\section{Spin coherent states and the inference of a spin Hamiltonian}

\subsection*{Overlap, identity and symbols}

Let $\mathbf S$ be a spin $S$ in units of $\hbar$, with $S_z|M\rangle=M|M\rangle$. Represent it on the symmetric states of $2S$ spins $\frac12$, so that $\mathbf S=\frac12\sum_i\boldsymbol\sigma_i$. For a unit vector $\mathbf n$ with polar angles $\theta,\phi$, the coherent state is the product of $2S$ copies of the spinor $\chi=(\cos\frac\theta2,\,e^{i\phi}\sin\frac\theta2)^T$:
\begin{equation}
|\mathbf n\rangle=\sum_{M=-S}^{S}\binom{2S}{S+M}^{1/2}\Big(\cos\frac\theta2\Big)^{S+M}\Big(e^{i\phi}\sin\frac\theta2\Big)^{S-M}|M\rangle .
\end{equation}
Since $\chi\chi^\dagger=(1+\mathbf n\cdot\boldsymbol\sigma)/2$, two spinors have the squared overlap $(1+\mathbf n\cdot\mathbf m)/2$, and therefore
\begin{equation}\label{eq:overlap}
|\langle\mathbf n|\mathbf m\rangle|^2=\Big(\frac{1+\mathbf n\cdot\mathbf m}{2}\Big)^{2S}.
\end{equation}

The Q symbol of an operator $A$ is $\langle\mathbf n|A|\mathbf n\rangle$. Each spinor has $\langle\boldsymbol\sigma\rangle=\mathbf n$, and the sum in $S_z^2=\frac14\sum_{i,j}\sigma_{iz}\sigma_{jz}$ contains $2S$ terms equal to one and $2S(2S-1)$ terms with mean $\cos^2\theta$. Hence
\begin{equation}\label{eq:qsymbols}
\langle\mathbf n|\mathbf S|\mathbf n\rangle=S\mathbf n,\qquad
\langle\mathbf n|S_z^2|\mathbf n\rangle=S\big(S-\tfrac12\big)\cos^2\theta+\frac S2 .
\end{equation}

Define the measure $d\mu=(2S+1)\,d\Omega/4\pi$. In $\int d\mu\,F(\theta)|\mathbf n\rangle\langle\mathbf n|$ the integral over $\phi$ removes the off-diagonal elements. With $x=\cos^2(\theta/2)$, the diagonal elements are $\int_0^1 F w_M\,dx$, where
\begin{equation}
w_M(x)=(2S+1)\binom{2S}{S+M}x^{S+M}(1-x)^{S-M}.
\end{equation}
Euler's beta integral shows that $w_M$ is normalised and has the mean $(S+M+1)/(2S+2)$, so $\cos\theta=2x-1$ averages to $M/(S+1)$. Choosing $F=1$ and $F=\cos\theta$ gives
\begin{equation}\label{eq:psymbols}
\int d\mu\,|\mathbf n\rangle\langle\mathbf n|=1,\qquad
\int d\mu\,(S+1)\,\mathbf n\,|\mathbf n\rangle\langle\mathbf n|=\mathbf S ,
\end{equation}
where the $x$ and $y$ components follow from the $z$ component by the rotational invariance of $d\mu$. The weight of the projectors is called the diagonal or P symbol: for $\mathbf S$ it is $(S+1)\mathbf n$.

\subsection*{The inverse problem}

As a model of a Cr$^{3+}$ ion in ruby, take $S=\frac32$ and assume the axial Hamiltonian
\begin{equation}
H/h=f_c+bS_z+D\big(S_z^2-\tfrac54\big),\qquad b=g\mu_BB/h ,
\end{equation}
with an unknown offset $f_c$ and a field $B=0.5$~T along $z$. Assume that an attempt to prepare $|\mathbf n\rangle$ produces
\begin{equation}
\rho_{\mathbf n}=p\,|\mathbf n\rangle\langle\mathbf n|+\frac{1-p}{4}\,1 ,
\end{equation}
with the same unknown fraction $p$ for every direction.

Two sets of readings, made for this exercise, are given. The first is the probability $Q=\langle\mathbf m|\rho_{\mathbf n}|\mathbf m\rangle$ at $u=\mathbf n\cdot\mathbf m=u_0,0,-u_0$, with $u_0=\sqrt{3/5}$. The second is the mean energy $f=\mathrm{tr}(\rho_{\mathbf n}H)/h$ at three polar angles of $\mathbf n$.
\begin{center}
\begin{tabular}{cc|cc}
$u$ & probability & $\theta$ & mean energy$/h$ (GHz)\\ \hline
$u_0$ & $Q_+=0.634$ & $0$ & $f_1=14.81$\\
$0$ & $Q_0=0.141$ & $\pi/2$ & $f_2=4.42$\\
$-u_0$ & $Q_-=0.041$ & $\pi$ & $f_3=-20.53$
\end{tabular}
\end{center}
The errors are independent, with standard deviations $\sigma_Q=0.005$ and $\sigma_f=0.05$~GHz; the field and the angles are taken as free of error. Find the model's $p$, $g$ and $D$ and their uncertainties.

\subsection*{Inversion}

By Eq.~\eqref{eq:overlap},
\begin{equation}\label{eq:Q}
Q(u)=p\Big(\frac{1+u}{2}\Big)^3+\frac{1-p}{4}.
\end{equation}
Take the trace of Eq.~\eqref{eq:psymbols} with $\rho_{\mathbf n}$ and use $\mathbf n$ as the polar axis, so that $d\mu\to2\,du$. Equation~\eqref{eq:qsymbols} gives $\langle\mathbf S\cdot\mathbf n\rangle=\frac32p$. The three-point Gauss--Legendre rule, with nodes $0,\pm u_0$ and weights $\frac89,\frac59$, integrates polynomials up to degree five without error, so
\begin{align}
1&=2\int_{-1}^1Q\,du=\tfrac29\,(5Q_++8Q_0+5Q_-),\label{eq:sum}\\
\tfrac32p&=5\int_{-1}^1uQ\,du=\tfrac{25}{9}\,u_0\,(Q_+-Q_-).
\end{align}
The readings give $1.001\pm0.012$ for the sum in Eq.~\eqref{eq:sum}, in agreement with the resolution of the identity, and
\begin{equation}\label{eq:p}
p=\tfrac{50}{27}\,u_0\,(Q_+-Q_-)=0.851.
\end{equation}
This estimate does not use $Q_0$. Equation~\eqref{eq:Q} predicts $Q_0=\frac14-\frac p8=0.144$, within $\sigma_Q$ of the reading.

The operator $H/h-f_c$ is traceless, so the unpolarised part of $\rho_{\mathbf n}$ adds nothing to its mean. With Eq.~\eqref{eq:qsymbols},
\begin{equation}
f(\theta)=f_c+\frac p2\big[3b\cos\theta+D\,(3\cos^2\theta-1)\big].
\end{equation}
Differences eliminate the offset:
\begin{equation}\label{eq:bD}
b=\frac{f_1-f_3}{3p},\qquad D=\frac{f_1-2f_2+f_3}{3p}.
\end{equation}

\subsection*{Propagation of errors}

Equation~\eqref{eq:p} is linear in two independent readings, so $\sigma_p=\frac{50}{27}\sqrt2\,u_0\sigma_Q=0.010$. To first order in the errors, Eq.~\eqref{eq:bD} gives
\begin{equation}
\delta b=\frac{\delta f_1-\delta f_3}{3p}-b\,\frac{\delta p}{p},\qquad
\delta D=\frac{\delta f_1-2\,\delta f_2+\delta f_3}{3p}-D\,\frac{\delta p}{p}.
\end{equation}
The coefficient vectors $(1,0,-1)$ and $(1,-2,1)$ have squared lengths 2 and 6 and are orthogonal, and $\delta p$ is independent of the energy errors. Averaging the products, with $\epsilon=\sigma_p/p$, yields
\begin{equation}
\sigma_b^2=\frac{2\sigma_f^2}{9p^2}+b^2\epsilon^2,\qquad
\sigma_D^2=\frac{2\sigma_f^2}{3p^2}+D^2\epsilon^2,\qquad
\mathrm{cov}(b,D)=bD\,\epsilon^2 .
\end{equation}
The parameters of the model are thus $b=(13.85\pm0.17)$~GHz and
\begin{equation}
g=1.979\pm0.024,\qquad D=(-5.71\pm0.08)\ \text{GHz},
\end{equation}
with the correlation coefficient $\mathrm{cov}(b,D)/\sigma_b\sigma_D=-0.81$. Since $D<0$, at zero field the model's doublet $M=\pm\frac32$ lies below $M=\pm\frac12$ by $2|D|=(11.41\pm0.17)$~GHz.

The error of $p$ supplies 97\% of the variance of $b$ and 67\% of that of $D$. As $\sigma_f\to0$, both relative errors tend to $\epsilon=1.2\%$. In the ratio $r=D/b$, however, $p$ cancels:
\begin{equation}
\delta r=\frac{\delta f_1-2\,\delta f_2+\delta f_3-r\,(\delta f_1-\delta f_3)}{f_1-f_3},\qquad
\sigma_r=\frac{\sigma_f\sqrt{6+2r^2}}{|f_1-f_3|}.
\end{equation}
The energies therefore fix $r=-0.412\pm0.004$ independently of the probabilities, which set the common scale of $b$ and $D$.

The relative uncertainties of $b$, $D$ and $r$ are plotted against $\sigma_f$, with the readings and $\sigma_Q=0.005$ held fixed and the given $\sigma_f=0.05$~GHz marked. The error of $p$ dominates below $\sigma_f=0.30$~GHz for $b$ and below 0.071~GHz for $D$, and both curves level off at $\epsilon=1.2\%$. The uncertainty of $r$ has no such floor and keeps falling in proportion to $\sigma_f$.

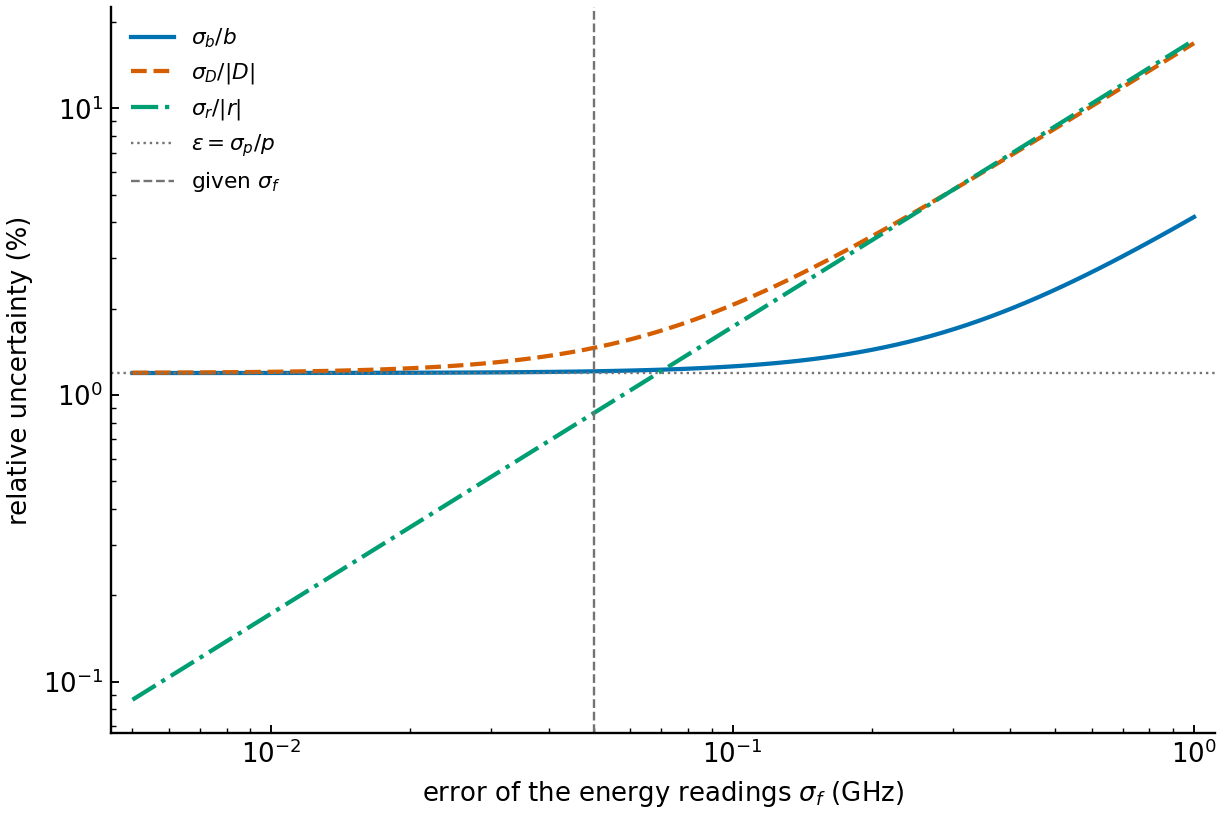

